# Why does hot-electron programming of a floating gate follow a logarithm in time?

**Question**

I am modelling a floating-gate memory cell that is programmed by channel hot electrons at a low drain voltage. All terminal biases stay fixed during the pulse. For the gate current I use

$$I_g = I_0\exp\!\left(\frac{V_{FG}-V_{FG0}}{V_0}\right),$$

where $V_{FG}$ is the floating-gate potential and $V_{FG0}$ is its value at the start of the pulse. I would like to get from here to the threshold shift as a function of time. I expect a logarithm, but I am unsure which capacitance belongs in the time constant and which in the prefactor. With $I_0=$ 1 pA, how long does a shift of 3 V take?

---

**Answer**

The threshold shift is

$$\boxed{\;\Delta V_T(t)=\frac{V_0}{a}\,\ln\!\left(1+\frac{t}{t_0}\right),\qquad t_0=\frac{C_T V_0}{I_0},\qquad a=\frac{C_{CG}}{C_T}\;}$$

Here $C_{CG}$ is the capacitance between control gate and floating gate, and $C_T$ is the total capacitance of the floating gate. The total capacitance sets the time constant, because it converts stored charge into floating-gate potential. The ratio $a$ enters the prefactor, because the threshold is measured at the control gate.

## Premises and signs

1. **Electrostatics during the pulse.** The floating gate couples to the control gate, drain, source and body through constant capacitances $C_{CG}, C_D, C_S, C_B$, with $C_T=C_{CG}+C_D+C_S+C_B$.
2. **Fixed biases.** $V_{CG}, V_D, V_S, V_B$ are constant from $t=0$ to the end of the pulse.
3. **Injection.** $I_g>0$ is the magnitude of the current carried by electrons onto the floating gate. It follows the exponential law above, with constant $I_0>0$ and $V_0>0$, over the whole range of $V_{FG}$ that the pulse covers.
4. **Charge balance.** All of $I_g$ is stored on the floating gate, and no other current reaches or leaves it. The charge $Q$ is treated as a continuous variable.
5. **Reading.** The threshold voltage $V_T$ is the control-gate voltage at which the drain current reaches a fixed reference value, with the other read biases fixed. At these biases the drain current is a strictly increasing function of $V_{FG}$, and programming leaves this function unchanged. The capacitance $C_{CG}$ is the same in reading as in programming.

The threshold shift $\Delta V_T(t)$ is the threshold after a pulse of length $t$ minus the threshold before the pulse.

## Step 1: from charge to floating-gate potential

The charge on the floating gate is the sum of the charges on its capacitors:

$$Q=C_{CG}(V_{FG}-V_{CG})+C_D(V_{FG}-V_D)+C_S(V_{FG}-V_S)+C_B(V_{FG}-V_B).$$

Collecting the terms in $V_{FG}$ gives

$$V_{FG}=\frac{Q+C_{CG}V_{CG}+C_DV_D+C_SV_S+C_BV_B}{C_T}.$$

By premises 1 and 2, every term on the right except $Q$ is constant during the pulse. Differentiation therefore leaves

$$\frac{dQ}{dt}=C_T\,\frac{dV_{FG}}{dt}.$$

Electrons carry negative charge, so charge balance reads $dQ/dt=-I_g$. Combining the two equations gives

$$C_T\,\frac{dV_{FG}}{dt}=-I_0\exp\!\left(\frac{V_{FG}-V_{FG0}}{V_0}\right).$$

The potential falls as electrons arrive, and the fall reduces the current that causes it.

## Step 2: solve for the potential

Let $u$ be the drop of the floating-gate potential since the start of the pulse:

$$u(t)=V_{FG0}-V_{FG}(t),\qquad u(0)=0.$$

Since $du/dt=-dV_{FG}/dt$, the equation becomes

$$C_T\,\frac{du}{dt}=I_0\,e^{-u/V_0}.$$

Now consider $F(t)=e^{u(t)/V_0}$. The chain rule and the equation for $u$ give

$$\frac{dF}{dt}=\frac{1}{V_0}\,e^{u/V_0}\,\frac{du}{dt}
=\frac{1}{V_0}\,e^{u/V_0}\,\frac{I_0}{C_T}\,e^{-u/V_0}
=\frac{I_0}{C_TV_0}=\frac{1}{t_0}.$$

The exponentials cancel, so $F$ grows at a constant rate. Its initial value is $F(0)=e^0=1$, hence

$$e^{u/V_0}=1+\frac{t}{t_0}.$$

Taking the logarithm gives

$$u(t)=V_0\ln\!\left(1+\frac{t}{t_0}\right).$$

The units agree: $C_TV_0$ is a charge, and a charge divided by the current $I_0$ is a time.

## Step 3: from potential to threshold shift

The threshold is found in a separate read operation, in which the control-gate voltage is varied. By premise 5, the reference drain current corresponds to one definite floating-gate potential, $V_{FG}^{*}$, both before and after programming.

At that point, let $G^{*}$ denote the part of the floating-gate charge that faces the drain, source, body and channel. It is fixed by $V_{FG}^{*}$ and the fixed read biases, so it too is the same before and after programming. The charge at threshold is then

$$Q=C_{CG}\,(V_{FG}^{*}-V_T)+G^{*}.$$

Subtracting this equation before programming from the same equation after programming removes $V_{FG}^{*}$ and $G^{*}$:

$$\Delta Q=-C_{CG}\,\Delta V_T
\quad\Longrightarrow\quad
\Delta V_T=-\frac{\Delta Q}{C_{CG}}.$$

The added charge is negative, so the threshold rises. Step 1 gives its value at the end of the pulse as $\Delta Q=C_T\,\Delta V_{FG}=-C_Tu$. Therefore

$$\Delta V_T=\frac{C_T}{C_{CG}}\,u=\frac{u}{a}=\frac{V_0}{a}\ln\!\left(1+\frac{t}{t_0}\right),$$

which is the stated result.

The factor $1/a$ has a direct meaning. A change of the control-gate voltage moves the floating gate by the fraction $a$ of that change when the stored charge and the other biases are fixed in the capacitor network. Compensating a drop $u$ of the floating gate therefore takes a control-gate change $u/a$.

## Check by counting charge

Inserting $u(t)$ into the injection law gives the current during the pulse:

$$I_g(t)=I_0e^{-u/V_0}=\frac{I_0}{1+t/t_0}.$$

Its time integral is the magnitude of the injected charge:

$$\int_0^t I_g(s)\,ds=I_0t_0\ln\!\left(1+\frac{t}{t_0}\right)=C_TV_0\ln\!\left(1+\frac{t}{t_0}\right).$$

Division by $C_{CG}$ returns $\Delta V_T$. The expression for $I_g(t)$ also gives a meaning to $t_0$: at $t=t_0$ the gate current has fallen to half its initial value.

## The two ends of the curve

**Short pulses.** For $s\ge 0$ we have $1-s\le 1/(1+s)\le 1$. Integrating from $0$ to $x$ gives $x-x^2/2\le\ln(1+x)\le x$. With $x=t/t_0$ and $V_0/(a t_0)=I_0/C_{CG}$, this becomes

$$\frac{I_0t}{C_{CG}}\left(1-\frac{t}{2t_0}\right)\le\Delta V_T\le\frac{I_0t}{C_{CG}}.$$

For $t\ll t_0$ the shift is thus linear in time, with slope $I_0/C_{CG}$. This is the shift that a constant current $I_0$ would produce.

**Long pulses.** Splitting the logarithm gives

$$\Delta V_T=\frac{V_0}{a}\left[\ln\frac{t}{t_0}+\ln\!\left(1+\frac{t_0}{t}\right)\right].$$

The second term in the bracket lies between $0$ and $t_0/t$, by the inequality just used. For $t\gg t_0$ the curve therefore approaches a straight line on a logarithmic time axis, and its rise per decade of time approaches

$$S=\frac{V_0\ln 10}{a}.$$

The current $I_0$ does not appear in $S$. If $I_0$ is multiplied by a factor $\lambda$ at fixed $V_0$, then $t_0$ is divided by $\lambda$, and the late part of the curve moves vertically by an amount that approaches $(V_0/a)\ln\lambda$.

## Does splitting the pulse change the result?

Suppose the pulse is interrupted after a time $t_1$ and later resumed at the same biases for a time $t_2$. Let the stored charge stay constant in between, and let the bias edges be instantaneous. When the biases return, Step 1 gives the same floating-gate potential as at the interruption, so the current restarts at

$$I_1=\frac{I_0}{1+t_1/t_0}.$$

The injection law keeps its form when it is referred to this new starting point, with the same $V_0$ and with $I_1$ in place of $I_0$. The new time constant is

$$t_0'=\frac{C_TV_0}{I_1}=t_0+t_1.$$

The two shifts add up to

$$\frac{V_0}{a}\left[\ln\frac{t_0+t_1}{t_0}+\ln\frac{t_0+t_1+t_2}{t_0+t_1}\right]
=\frac{V_0}{a}\ln\!\left(1+\frac{t_1+t_2}{t_0}\right).$$

This is the shift of one uninterrupted pulse of length $t_1+t_2$. Under these conditions the accumulated pulse time determines the threshold.

## Time needed for a chosen shift

Solving the result for time gives

$$t_p=t_0\left[\exp\!\left(\frac{a\,\Delta V_T}{V_0}\right)-1\right].$$

At constant current $I_0$, the same shift would take $t_{\text{lin}}=C_{CG}\Delta V_T/I_0$. With $y=a\Delta V_T/V_0$, the two times are $t_p=t_0(e^y-1)$ and $t_{\text{lin}}=t_0y$. Since $e^y-1>y$ for $y>0$, the fall of the floating-gate potential lengthens programming.

## Numerical illustration: low drain voltage, $I_0=$ 1 pA

Take a model cell with these values:

| Quantity | Value | Status |
|---|---:|---|
| Initial gate current $I_0$ | 1 pA | given |
| Target shift $\Delta V_T$ | 3 V | given |
| Drain voltage $V_D$ | 3 V | assumed |
| Control-gate voltage $V_{CG}$ | 9 V | assumed |
| Total capacitance $C_T$ | 1 fF | assumed |
| Control-gate capacitance $C_{CG}$ | 0.6 fF | assumed |
| Drain capacitance $C_D$ | 0.1 fF | assumed |
| Injection voltage scale $V_0$ | 0.5 V | assumed |

Source and body are at zero volts, and the floating gate is initially uncharged. These are also conditions of the model.

**Starting point.** The floating-gate potential at the start is

$$V_{FG0}=\frac{C_{CG}V_{CG}+C_DV_D}{C_T},$$

which equals 5.70 V. For given $I_0$, $V_0$ and capacitances, the programming curve $\Delta V_T(t)$ does not depend on this potential.

**Parameters of the curve.** The coupling ratio is $a=$ 0.600, and the time constant $t_0=C_TV_0/I_0$ is 0.500 ms. The prefactor $V_0/a$ is 0.833 V, so the late slope $S$ is 1.92 V per decade.

From what pulse length on does the threshold shift follow a pure logarithm of time? The plot compares the full $\Delta V_T(t)$ with the late straight line $(V_0/a)\ln(t/t_0)$ on a logarithmic time axis, with $I_0=$ 1 pA, $V_0=$ 0.5 V, $C_T=$ 1 fF and $C_{CG}=$ 0.6 fF held fixed. At $t_0$ the full result lies 0.58 V above the line, but at ten times $t_0$ the gap has shrunk to 0.079 V and the two curves nearly coincide.

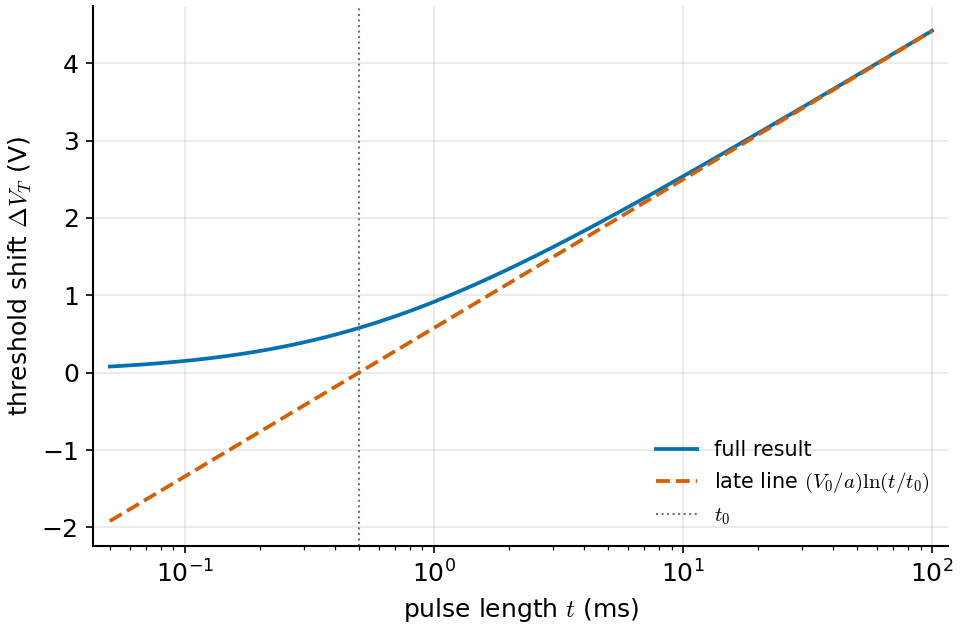

**Programming time.** The exponent $a\Delta V_T/V_0$ is 3.60. The formula for $t_p$ then gives

**$t_p=$ 17.8 ms.**

A constant current $I_0$ would need 1.80 ms, so the falling floating-gate potential lengthens the pulse by a factor of 9.89.

**End point.** The floating gate has dropped by $a\Delta V_T=$ 1.80 V to 3.90 V. The exponential law is thus used between this potential and $V_{FG0}$. The gate current has fallen to 0.0273 pA, and the stored charge $C_{CG}\Delta V_T$ corresponds to 1.12 × 10⁴ electrons.